\section{Response of the isotope ratio of sticking in precursor-mediated dissociation}

\subsection{Kinetic model}

A hydride molecule that strikes a surface is trapped in a molecular precursor state with probability $\alpha$ and is otherwise reflected. The trapped molecule is taken to be thermalised at the surface temperature $T$ and to leave the precursor state by one of two irreversible first-order steps. It dissociates with rate constant $k_{\mathrm H}$ ($k_{\mathrm D}$ for the deuteride), or it desorbs with rate constant $k_{\mathrm{des}}$. The model has no dissociation on direct impact and no interaction between trapped molecules. The sticking probability $S$ is the number of molecules dissociated per incident molecule, at a fixed state of the surface. Except where stated, $\alpha$ and $k_{\mathrm{des}}$ are the same for both isotopes.

A molecule of isotope $X=\mathrm H,\mathrm D$ trapped at time zero is still in the precursor state at time $t$ with probability $\exp[-(k_X+k_{\mathrm{des}})t]$. Its mean lifetime is $\tau_X=1/(k_X+k_{\mathrm{des}})$, and
\begin{equation}
S_X=\alpha\int_0^\infty k_X\,e^{-(k_X+k_{\mathrm{des}})t}\,dt
=\frac{\alpha k_X}{k_X+k_{\mathrm{des}}}.
\label{eq:stick}
\end{equation}
Let $\kappa=k_{\mathrm H}/k_{\mathrm D}$ be the kinetic isotope effect of the dissociation step, and let $s=S_{\mathrm H}/\alpha$ be the fraction of trapped hydride molecules that dissociate. The isotope ratio of sticking is
\begin{equation}
R=\frac{S_{\mathrm H}}{S_{\mathrm D}}
=\kappa\,\frac{k_{\mathrm D}+k_{\mathrm{des}}}{k_{\mathrm H}+k_{\mathrm{des}}}
=\frac{k_{\mathrm H}+\kappa k_{\mathrm{des}}}{k_{\mathrm H}+k_{\mathrm{des}}}
=s+\kappa(1-s).
\label{eq:ratio}
\end{equation}
Equivalently, $R-1=(1-s)(\kappa-1)$: the excess $\kappa-1$ is diluted by the fraction $1-s$ of trapped hydride molecules that desorb. For $s\to1$ at fixed $\kappa$, both isotopes dissociate once trapped, and $R\to1$. For $s\to0$ at fixed $\kappa$, each sticking probability is proportional to its dissociation rate constant, and $R\to\kappa$.

The rate constants are given Arrhenius forms with temperature-independent parameters. With $\beta=1/k_{\mathrm B}T$,
\begin{equation}
k_{\mathrm{des}}=\nu_{\mathrm{des}}e^{-\beta E_{\mathrm{des}}},\qquad
k_{\mathrm H}=\nu_{\mathrm r}e^{-\beta E_{\mathrm r}},\qquad
k_{\mathrm D}=\nu_{\mathrm r}e^{-\beta(E_{\mathrm r}+\Delta)}.
\label{eq:arrh}
\end{equation}
The barriers are measured from the precursor level and include zero-point energies. The two isotopes share the prefactor $\nu_{\mathrm r}$, and the deuteride has the additional barrier $\Delta>0$, so that $\kappa>1$. Trapping is taken to be unactivated, so $E_{\mathrm{des}}$ is the depth of the precursor well. The transition state for dissociation of the hydride then lies $\varepsilon=E_{\mathrm{des}}-E_{\mathrm r}$ below the energy of the free molecule.

\subsection{Reference state and question}

Consider a model of PH$_3$ and PD$_3$ on Si(100) at $T=500$~K. All its parameters are assumed: $\alpha=0.8$, $\nu_{\mathrm{des}}=1000$~ps$^{-1}$, $\nu_{\mathrm r}=10$~ps$^{-1}$, $E_{\mathrm{des}}=0.5$~eV, $E_{\mathrm r}=0.3$~eV and $\Delta=40$~meV. Every numerical result below is therefore a property of this model. With $k_{\mathrm B}T=43.1$~meV and $\varepsilon=200$~meV, Eqs.~\eqref{eq:stick}--\eqref{eq:arrh} give
\begin{equation}
\kappa=2.53,\quad s=0.509,\quad S_{\mathrm H}=0.407,\quad S_{\mathrm D}=0.233,\quad R=1.751.
\label{eq:ref}
\end{equation}

In which direction, and by how much, does $R$ move when one of the following changes is made, the remaining parameters being held fixed?
\begin{itemize}
\item[(a)] The trapping probability is halved.
\item[(b)] The precursor well is deepened by 20~meV, with the transition states fixed relative to the free molecule.
\item[(c)] The dissociation barrier of both isotopes is raised, or lowered, by 20~meV at fixed well depth.
\item[(d)] A fraction $\theta=0.5$ of the reactive sites is passivated.
\item[(e)] The additional barrier $\Delta$ of the deuteride is increased by 10~meV.
\item[(f)] The desorption prefactor is made to scale as the inverse square root of the molecular mass.
\item[(g)] The surface is heated by 25~K.
\end{itemize}

\subsection{Two response coefficients}

Introduce the logarithmic variables
\begin{equation}
y=\ln\frac{k_{\mathrm{des}}}{k_{\mathrm H}}=\ln\frac{\nu_{\mathrm{des}}}{\nu_{\mathrm r}}-\beta\varepsilon,
\qquad z=\ln\kappa=\beta\Delta .
\label{eq:yz}
\end{equation}
The dissociating fractions of the two isotopes are $s=1/(1+e^{y})$ and $s_{\mathrm D}=S_{\mathrm D}/\alpha=1/(1+e^{y+z})$. Since $R=s/s_{\mathrm D}$,
\begin{equation}
\ln R=\ln\bigl(1+e^{y+z}\bigr)-\ln\bigl(1+e^{y}\bigr).
\label{eq:lnR}
\end{equation}
A change of parameters thus acts on $R$ through the competition between the two exits, $y$, and through the intrinsic isotope effect, $z$. Differentiation gives the two coefficients
\begin{equation}
g=\frac{\partial\ln R}{\partial y}=s-s_{\mathrm D},
\qquad
w=\frac{\partial\ln R}{\partial z}=1-s_{\mathrm D}.
\label{eq:gw}
\end{equation}
Because $0<s_{\mathrm D}<s<1$, they obey $0<g<w<1$. In the reference state $g=0.218$ and $w=0.709$. Using $\partial s/\partial y=-s(1-s)$ and $\partial s_{\mathrm D}/\partial y=\partial s_{\mathrm D}/\partial z=-s_{\mathrm D}(1-s_{\mathrm D})$, the expansion to second order is
\begin{equation}
\delta\ln R\simeq g\,\delta y+w\,\delta z
+\tfrac12\Bigl[s_{\mathrm D}(1-s_{\mathrm D})(\delta y+\delta z)^2-s(1-s)(\delta y)^2\Bigr].
\label{eq:expand}
\end{equation}
The first two terms will be called the linear estimate and the whole right-hand side the quadratic estimate.

The response to $y$ has an upper bound. From Eq.~\eqref{eq:gw}, $\partial g/\partial y=g\,(s+s_{\mathrm D}-1)$. The sum $s+s_{\mathrm D}$ falls monotonically from 2 to 0 as $y$ increases and passes through 1 at $e^{y}=\kappa^{-1/2}$. There $g$ has its maximum,
\begin{equation}
g_{\max}=\frac{\sqrt\kappa-1}{\sqrt\kappa+1}.
\label{eq:gmax}
\end{equation}
Any finite change at fixed $\kappa$ therefore satisfies $|\delta\ln R|\le g_{\max}|\delta y|$. Here $g_{\max}=0.228$, and the reference value of $g$ is 96\% of this bound.

\subsection{Predictions by reasoning}

\paragraph{(a) Trapping probability.}
Trapping precedes the competition between dissociation and desorption and treats both isotopes alike. Halving $\alpha$ halves $S_{\mathrm H}$ and $S_{\mathrm D}$, and leaves $s$, $\kappa$ and $R$ unchanged. A small sticking probability hence does not imply an undiluted isotope effect: the dilution is fixed by $S_{\mathrm H}/\alpha$.

\paragraph{(b) Depth of the well.}
Lowering the precursor level beneath fixed transition states adds the same energy to $E_{\mathrm{des}}$ and $E_{\mathrm r}$. All three rate constants fall by a common factor, here 1.59, and the lifetime $\tau_{\mathrm H}$ grows from 53.8~ps to 85.6~ps. Since $\varepsilon$ and $\Delta$ are unchanged, so are $y$ and $z$. The longer residence alters neither the sticking probabilities nor their ratio.

\paragraph{(c) Common barrier.}
A higher dissociation barrier sends more of the trapped molecules back to the gas. The weight $1-s$ of $\kappa$ in Eq.~\eqref{eq:ratio} grows, so $R$ rises while $S_{\mathrm H}$ falls. A lower barrier does the reverse. With $\delta y=\beta\,\delta E_{\mathrm r}=\pm0.464$ and $\delta z=0$, the linear estimate is $\delta\ln R=\pm0.101$. The isotope ratio changes although the isotope effect of the bond-breaking step stays the same.

\paragraph{(d) Passivation.}
Assume that a trapped molecule samples many sites, so that passivation multiplies both dissociation rate constants by $1-\theta$, and that $\alpha$ and $k_{\mathrm{des}}$ are unaffected. Then $\delta y=-\ln(1-\theta)$ and $\delta z=0$. For the stated $\theta$ this is equivalent to raising the common barrier by 29.9~meV. The ratio rises, with the linear estimate $\delta\ln R=0.151$. Under both (c) and (d), $\alpha$ and $\kappa$ are constant, and the system moves along the straight line
\begin{equation}
R=\kappa-(\kappa-1)\,\frac{S_{\mathrm H}}{\alpha}.
\label{eq:line}
\end{equation}
In a plot of $R$ against $S_{\mathrm H}$ this line has the intercept $\kappa$ at $S_{\mathrm H}=0$ and reaches $R=1$ at $S_{\mathrm H}=\alpha$. Two states of different passivation thus determine both $\kappa$ and $\alpha$. The gain in $\ln R$ approaches $\ln(\kappa/R)=0.368$ as $\theta\to1$.

\paragraph{(e) Isotopic barrier difference.}
Increasing $\Delta$ at fixed $E_{\mathrm r}$ leaves the hydride untouched and slows the dissociation of the deuteride, so $R$ rises. A trapped deuteride molecule is lost from sticking by desorbing, and the response coefficient is accordingly its desorbing fraction $w=1-s_{\mathrm D}$. With $\delta y=0$ and $\delta z=\beta\,\delta\Delta=0.232$, the linear estimate is $\delta\ln R=0.165$. Per unit of energy, $\Delta$ is $w/g=3.25$ times as effective as the common barrier.

\paragraph{(f) Isotope-dependent desorption.}
This change lifts one premise of Eq.~\eqref{eq:ratio}. Let the deuteride desorb with rate constant $\lambda k_{\mathrm{des}}$, the hydride keeping $k_{\mathrm{des}}$. Equation~\eqref{eq:stick} then gives $s_{\mathrm D}=1/(1+\lambda\kappa e^{y})$ and
\begin{equation}
R=s+\lambda\kappa(1-s).
\label{eq:lambda}
\end{equation}
Equations~\eqref{eq:lnR}--\eqref{eq:expand} continue to hold with $z=\ln(\lambda\kappa)$. Molecular masses of 34~amu for PH$_3$ and 37~amu for PD$_3$ give, under the assumed scaling, $\lambda=(m_{\mathrm{PH_3}}/m_{\mathrm{PD_3}})^{1/2}=0.959$. Slower desorption gives the deuteride more time to dissociate, so $R$ falls. The linear estimate is $\delta\ln R=w\ln\lambda=-0.0300$. Since $\lambda$ and $\kappa$ enter as a product, the intercept of the line in Eq.~\eqref{eq:line} becomes $\lambda\kappa$, and sticking probabilities at one temperature cannot separate the two factors.

\paragraph{(g) Temperature.}
Heating moves both variables, with $\delta y=-\varepsilon\,\delta\beta$ and $\delta z=\Delta\,\delta\beta$, where $\delta\beta<0$. It reduces $\kappa$, which lowers $R$. For $\varepsilon>0$ it also favours desorption, the exit with the higher barrier, which lessens the dilution and raises $R$. The balance is expressed by the apparent difference of activation energies for sticking,
\begin{equation}
\Delta_{\mathrm{app}}=\frac{d\ln R}{d\beta}=w\Delta-g\varepsilon .
\label{eq:app}
\end{equation}
In the reference state $w\Delta=28.4$~meV and $g\varepsilon=43.7$~meV. The second term is the larger, and $\Delta_{\mathrm{app}}=-15.3$~meV has the sign opposite to that of $\Delta$. Heating therefore raises the isotope ratio of sticking while it lowers the isotope effect of dissociation. For the stated step the linear estimate is $\delta\ln R=\Delta_{\mathrm{app}}\,\delta\beta=0.0169$.

\subsection{Calculation for the finite changes}

Table~\ref{tab:response} lists $S_{\mathrm H}$ and $R$ recomputed with the changed parameters from Eqs.~\eqref{eq:stick}--\eqref{eq:arrh}, and from Eq.~\eqref{eq:lambda} in case (f). The column headed ``full'' is the logarithm of the new ratio divided by the reference ratio, multiplied by 100.

\begin{table}[ht]
\centering
\caption{Response of the model to single changes. The linear and quadratic estimates follow from Eq.~\eqref{eq:expand} with the coefficients of the reference state.}
\label{tab:response}
\begin{tabular}{lccccc}
\hline
 & & & \multicolumn{3}{c}{$100\,\delta\ln R$}\\
Change & $S_{\mathrm H}$ & $R$ & linear & quadratic & full\\
\hline
reference & $0.407$ & $1.751$ & -- & -- & --\\
(a) $\alpha$ halved & $0.204$ & $1.751$ & 0 & 0 & 0\\
(b) deeper well & $0.407$ & $1.751$ & 0 & 0 & 0\\
(c) barrier raised & $0.316$ & $1.926$ & $10.14$ & $9.67$ & $9.53$\\
(c) barrier lowered & $0.498$ & $1.577$ & $-10.14$ & $-10.61$ & $-10.45$\\
(d) passivation & $0.273$ & $2.008$ & $15.14$ & $14.09$ & $13.67$\\
(e) larger $\Delta$ & $0.407$ & $2.076$ & $16.46$ & $17.02$ & $17.00$\\
(f) $\lambda<1$ & $0.407$ & $1.700$ & $-3.00$ & $-2.98$ & $-2.98$\\
(g) heating & $0.363$ & $1.776$ & $1.69$ & $1.40$ & $1.40$\\
\hline
\end{tabular}
\end{table}

Each nonzero response has the predicted sign, and in each such row the quadratic estimate is closer to the full value than the linear one. The two signs in (c) give unequal responses: lowering the barrier removes more from $\ln R$ than raising it adds. This follows the sign of the quadratic term, $\tfrac12 g(s+s_{\mathrm D}-1)(\delta y)^2$, which is negative because $s+s_{\mathrm D}=0.800$ is less than 1. In (g), $\kappa$ falls from 2.53 to 2.42, but the desorbing fraction $1-s$ grows from 0.491 to 0.546, and the net result is an increase of $R$.

The sign of the temperature response depends on the state from which the step is taken. Equations~\eqref{eq:ratio} and \eqref{eq:gw} give $g/w=s(1-1/\kappa)$. By Eq.~\eqref{eq:app}, $R$ then increases with $T$ when
\begin{equation}
\varepsilon\,s\left(1-\frac1\kappa\right)>\Delta ,
\label{eq:crit}
\end{equation}
and decreases when the inequality is reversed. The product $s(1-1/\kappa)$ lies between 0 and 1, so for $\varepsilon\le\Delta$ the ratio falls on heating at every temperature. For $\varepsilon>\Delta$ the transition states of both isotopes lie below the energy of the free molecule. Both $s$ and $1-1/\kappa$ then decrease with $T$, and their product falls monotonically from 1 at $T\to0$ to 0 at $T\to\infty$. It equals $\Delta/\varepsilon$ at a single temperature $T^*$, where $R$ has its maximum.

The model has $\varepsilon>\Delta$, and its maximum lies at $T^*=575$~K, with $\kappa=2.24$, $s=0.361$ and $R=1.793$. The step in (g) ends below $T^*$, on the rising branch. A step from 500~K to 700~K passes the maximum and ends at $R=1.738$, below the starting value of 1.751.

The isotope ratio of sticking $R$ is compared in the figure with the isotope effect $\kappa$ of the dissociation step as a function of temperature, at fixed $\varepsilon=200$~meV, $\Delta=40$~meV and $\nu_{\mathrm{des}}/\nu_{\mathrm r}=100$. At low temperature nearly all trapped molecules dissociate, and $R$ tends to 1 although $\kappa$ is large. On heating, $\kappa$ falls throughout, whereas $R$ rises to a broad maximum at $T^*$ and then declines, approaching $\kappa$ from below as desorption becomes the dominant exit.

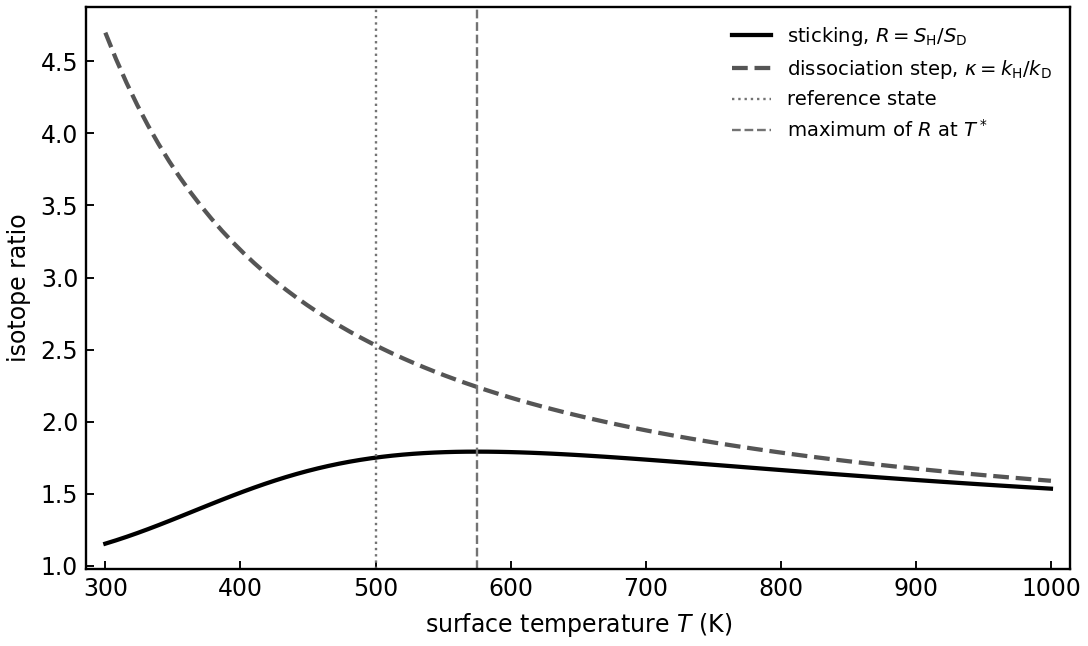

